Dear colleague,

The rate of a thermally activated electron hop between two localized sites can be written as $k=\kappa\,\nu_n e^{-\Delta G^*/k_BT}$. Here $\nu_n$ is the frequency of the nuclear motion, $\Delta G^*$ is the height of the crossing of two diabatic curves, and $\kappa$ is the electronic transmission coefficient: the probability that an arrival at the crossing ends as a completed transfer. One arrival can pass the crossing several times, and $\kappa$ has to count all of these passages. The problems below build $\kappa$ step by step and end with an Fe$^{2+}$/Fe$^{3+}$ pair in a model memory oxide.

**Model and conventions.** A dimensionless classical coordinate $x$ describes the lattice distortion. With the electron on site 1 or site 2 the energy is

$$U_1=\lambda x^2,\qquad U_2=\lambda(1-x)^2+\Delta G ,$$

where $\lambda$ is the reorganization energy and $\Delta G$ is the product minimum minus the reactant minimum. The kinetic energy is $M\dot x^2/2$ with $M=2\lambda/\omega^2$, so both wells oscillate at $\nu_n=\omega/2\pi$. The coupling $H$ is the constant off-diagonal element between the two diabatic states, so the adiabatic curves are $2H$ apart at the crossing. The Boltzmann factor uses the diabatic crossing energy, and the shift of the barrier by $H$ is left out of the model.

Three premises govern the trajectories:

1. The energy in $x$ is conserved between successive passages of one arrival.
2. Electronic phase is lost between passages, so probabilities are combined instead of amplitudes.
3. A trajectory that leaves the crossing downhill towards the minimum of its diabatic curve relaxes there, and each new arrival comes from an equilibrated reactant well.

## Problem 1: Where do the curves cross?

Find the crossing point $x^*$, its height $\Delta G^*$ above the reactant minimum, and the signs of the two slopes there.

**Solution.** Setting $U_1=U_2$ gives $\lambda x^2=\lambda-2\lambda x+\lambda x^2+\Delta G$, hence

$$x^*=\frac{\lambda+\Delta G}{2\lambda},\qquad \Delta G^*=\lambda x^{*2}=\frac{(\lambda+\Delta G)^2}{4\lambda}.$$

The slopes are $U_1'=2\lambda x^*$ and $U_2'=-2\lambda(1-x^*)$. Their difference is $2\lambda$ whatever the value of $\Delta G$.

- Normal region, $-\lambda<\Delta G<\lambda$: here $0<x^*<1$, and the slopes have opposite signs.
- Inverted region, $\Delta G<-\lambda$: here $x^*<0$, and both slopes are negative, so both curves rise to the left.

## Problem 2: How often does the reactant arrive?

Find the one-way thermal flux through $x^*$ on curve 1.

**Solution.** The flux is the probability density at $x^*$ times the mean of $v=|\dot x|$ over one direction of motion:

$$\frac{e^{-\lambda x^{*2}/k_BT}\int_0^\infty v\,e^{-Mv^2/2k_BT}dv}{\int_{-\infty}^{\infty}e^{-\lambda x^2/k_BT}dx\int_{-\infty}^{\infty}e^{-M\dot x^2/2k_BT}d\dot x}.$$

The numerator integral is $k_BT/M=\omega^2k_BT/2\lambda$. The product in the denominator is $\pi\omega k_BT/\lambda$. The quotient is

$$\frac{\omega}{2\pi}e^{-\Delta G^*/k_BT}=\nu_n e^{-\Delta G^*/k_BT}.$$

The flux to the left has the same form, so the result serves both regions. Multiplying it by the success probability $\kappa$ gives the rate.

## Problem 3: What does one passage do?

Find the probability $P$ that one passage moves the system from one diabatic curve to the other, and express it through a typical thermal speed.

**Solution.** Take the speed $v$ as constant during the passage. The gap $U_1-U_2$ then changes linearly in time at the rate $2\lambda v$, and the Landau–Zener formula gives

$$P(v)=1-\exp\!\left(-\frac{2\pi H^2}{\hbar\,2\lambda v}\right)=1-\exp\!\left(-\frac{\pi H^2}{\hbar\lambda v}\right).$$

Arrivals are weighted by flux, that is, by $v\,e^{-Mv^2/2k_BT}$. The exponent contains $1/v$, whose flux-weighted mean is

$$\left\langle\frac1v\right\rangle=\frac{\int_0^\infty e^{-Mv^2/2k_BT}dv}{\int_0^\infty v\,e^{-Mv^2/2k_BT}dv}=\sqrt{\frac{\pi M}{2k_BT}}=\frac1\omega\sqrt{\frac{\pi\lambda}{k_BT}} .$$

The single-speed model replaces $1/v$ by this mean. The exponent becomes $\pi^{3/2}H^2/(\hbar\omega\sqrt{\lambda k_BT})$. With $h=2\pi\hbar$ and $\omega=2\pi\nu_n$ this reads

$$P=1-\exp\!\left(-\frac{\nu_{el}}{2\nu_n}\right),\qquad \nu_{el}=\frac{2H^2}{h}\sqrt{\frac{\pi^3}{\lambda k_BT}} .$$

The quantity $\nu_{el}$ is a frequency set by the coupling, and $P$ depends on its ratio to $\nu_n$.

## Problem 4: Sum the passages in the normal region

An arrival moves right on curve 1. Find the total probability that it ends in the product well.

**Solution.** By premise 1 the speed at $x^*$ is the same at each passage, because the two curves have equal energy there. Every passage therefore has the same $P$.

At the first passage the system switches to curve 2 with probability $P$. It then runs downhill to the product. With probability $1-P$ it stays on curve 1, climbs, turns round and comes back moving left.

At this return there are two outcomes:

- With probability $1-P$ it stays on curve 1 and runs down to the reactant.
- With probability $P$ it switches to curve 2, which rises to the left. It climbs, turns and arrives again, now moving right on curve 2.

From there it stays on curve 2 with probability $1-P$ and reaches the product. With probability $P$ it switches back to curve 1, climbs to the right and repeats the return. Each full extra loop costs a factor $P^2$, so

$$\kappa=P+(1-P)\,P(1-P)\sum_{n=0}^{\infty}P^{2n}
=P+\frac{P(1-P)^2}{1-P^2}.$$

Cancelling $1-P$ gives $P+P(1-P)/(1+P)$, and therefore

$$\boxed{\kappa=\frac{2P}{1+P}\qquad(-\lambda<\Delta G<\lambda)}$$

## Problem 5: Sum the passages in the inverted region

Repeat the count for $\Delta G<-\lambda$, where the arrival moves left on curve 1.

**Solution.** Both curves rise to the left of $x^*$. Whichever curve the system takes, it turns round and passes the crossing once more, moving right. After that second passage both curves lead downhill, and premise 3 ends the count.

The product is reached by switching exactly once. The switch can occur at the first passage, with probability $P(1-P)$, or at the second, with probability $(1-P)P$. Hence

$$\boxed{\kappa=2P(1-P)\qquad(\Delta G<-\lambda)}$$

Completing the square gives $\kappa=\tfrac12-2(P-\tfrac12)^2$. The transmission coefficient is thus at most $1/2$, a value reached at $P=1/2$, where $\nu_{el}=2\nu_n\ln2$. At equal $P$ the inverted result is the normal one times $(1-P)(1+P)=1-P^2$.

## Problem 6: Check the two limits

Find $k$ for $\nu_{el}\ll\nu_n$ and for $\nu_{el}\gg\nu_n$, and compare the first limit with the golden rule.

**Solution.** For $\nu_{el}\ll\nu_n$ the exponential expands to $P\to\nu_{el}/2\nu_n$. Both boxed results tend to $2P$, so in both regions

$$k\to\nu_{el}\,e^{-\Delta G^*/k_BT}.$$

The golden rule for classical nuclei is $(2\pi H^2/\hbar)\langle\delta(U_1-U_2)\rangle$, averaged over the reactant well. The normalized density at $x^*$ is $\sqrt{\lambda/\pi k_BT}\,e^{-\Delta G^*/k_BT}$, and the delta function supplies $1/2\lambda$. The rate is then

$$\frac{2\pi H^2}{\hbar}\frac{e^{-\Delta G^*/k_BT}}{\sqrt{4\pi\lambda k_BT}}=\nu_{el}\,e^{-\Delta G^*/k_BT},$$

in agreement with the sum over passages. The factor 2 in $\kappa\to2P$ is needed for this agreement: a count that stopped after the first passage would give half the golden-rule rate.

For $\nu_{el}\gg\nu_n$, $P\to1$. In the normal region $\kappa\to1$ and

$$k\to\nu_n e^{-\Delta G^*/k_BT},$$

so the coupling drops out of the rate. In the inverted region $\kappa\to0$, because a system that switches at both passages ends on the curve where it started.

How does $\kappa$ pass from one limit to the other in the two regions? The plot shows both boxed results against $\nu_{el}/\nu_n$, the only parameter they depend on, together with the golden-rule value $\kappa=\nu_{el}/\nu_n$. Both curves start on the golden-rule line and then drop below it: the normal one levels off towards 1, while the inverted one passes through its maximum of 1/2 and falls again.

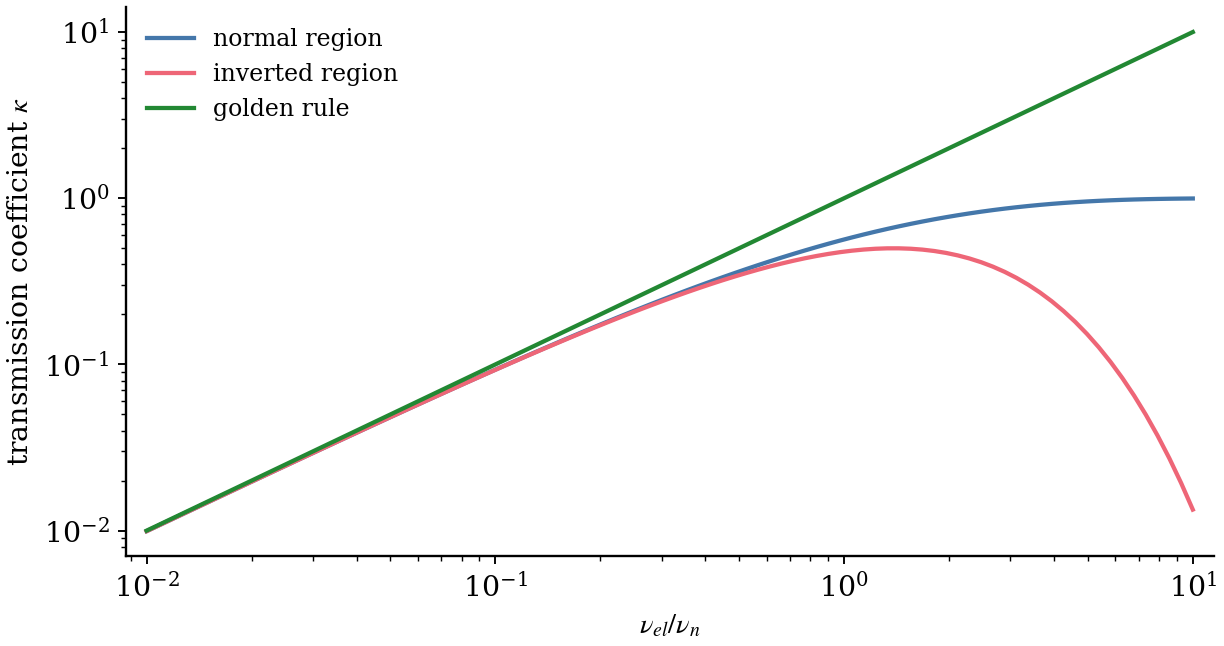

## Problem 7: What does the single speed cost?

Show that in the normal region the single-speed formula is an upper bound on the $\kappa$ averaged over the thermal speeds.

**Solution.** Let $q=1/v$ and $a=\pi H^2/\hbar\lambda$. Then $P=1-e^{-aq}$, and

$$\kappa(q)=\frac{2(1-e^{-aq})}{2-e^{-aq}},\qquad
\frac{d^2\kappa}{dq^2}=-\frac{2a^2e^{-aq}(2+e^{-aq})}{(2-e^{-aq})^3}<0 .$$

The function is concave, so Jensen's inequality gives $\langle\kappa(q)\rangle\le\kappa(\langle q\rangle)$. The right-hand side is the single-speed formula, since Problem 3 used $\langle q\rangle$.

## Problem 8: An Fe$^{2+}$/Fe$^{3+}$ pair in a memory oxide

Two equivalent iron sites in a model memory oxide share one extra electron, so the hop exchanges Fe$^{2+}$ and Fe$^{3+}$ and $\Delta G=0$. The temperature is 300 K. The assumed model parameters are $\lambda$ = 1.0 eV, $\nu_n$ = 3 × 10¹² s$^{-1}$ and couplings $H/hc$ of 20, 50 and 80 cm$^{-1}$.

(a) Find $\kappa$ and $k$. (b) Find the coupling at which $\kappa=1/2$. (c) Average $\kappa$ over speed for the middle coupling. (d) Treat a hop from such a site to a deeper trap with an assumed $\Delta G$ = −1.6 eV and the same $\lambda$, $\nu_n$ and middle coupling.

**Solution.** The quantum $h\nu_n$ = 12.4 meV lies below $k_BT$ = 25.9 meV, and the nuclei are treated classically as above.

(a) With $\Delta G=0$ the pair is in the normal region and $\Delta G^*=\lambda/4$ = 0.250 eV. The formulas give:

| $H/hc$ (cm$^{-1}$) | $\nu_{el}$ (s$^{-1}$) | $P$ | $\kappa$ | $k$ (s$^{-1}$) | $k$ / golden rule |
|---|---|---|---|---|---|
| 20 | 1.03 × 10¹¹ | 0.0170 | 0.0335 | 6.34 × 10⁶ | 0.975 |
| 50 | 6.44 × 10¹¹ | 0.102 | 0.185 | 3.50 × 10⁷ | 0.861 |
| 80 | 1.65 × 10¹² | 0.240 | 0.387 | 7.33 × 10⁷ | 0.705 |

From the first row to the last, $\nu_{el}$ grows by a factor of 16.0 and $k$ by a factor of 11.6. The rate therefore rises more slowly than $H^2$: $P$ saturates, and the factor $\kappa/P=2/(1+P)$ gained from later passages shrinks as $P$ grows.

(b) Setting $2P/(1+P)=1/2$ gives $P=1/3$, hence $\nu_{el}=2\nu_n\ln(3/2)$. Solving the definition of $\nu_{el}$ for the coupling gives

$$H_{1/2}=\left[2\hbar\nu_n\ln\tfrac32\,\sqrt{\frac{\lambda k_BT}{\pi}}\,\right]^{1/2},$$

which corresponds to 97.2 cm$^{-1}$. All three couplings lie below it. Since $\kappa$ increases with $H$, fewer than half of the arrivals transfer the electron in each of these model pairs.

(c) Let $y=v/\sigma$ with $\sigma=\sqrt{k_BT/M}=\omega\sqrt{k_BT/2\lambda}$. The flux-weighted average is

$$\langle\kappa\rangle=\int_0^\infty\frac{2P(\sigma y)}{1+P(\sigma y)}\,y\,e^{-y^2/2}\,dy .$$

For $H/hc$ = 50 cm$^{-1}$ it is 0.164, against 0.185 from the single-speed formula. The order agrees with the bound of Problem 7.

(d) Now $\Delta G<-\lambda$, so the hop is in the inverted region. The barrier is $(\lambda+\Delta G)^2/4\lambda$ = 0.0900 eV, and $\kappa=2P(1-P)$ = 0.183. The rate is $k$ = 1.69 × 10¹⁰ s$^{-1}$. It exceeds that of the equivalent pair because the barrier is lower, while $\kappa$ itself is smaller by the factor $1-P^2$ = 0.990.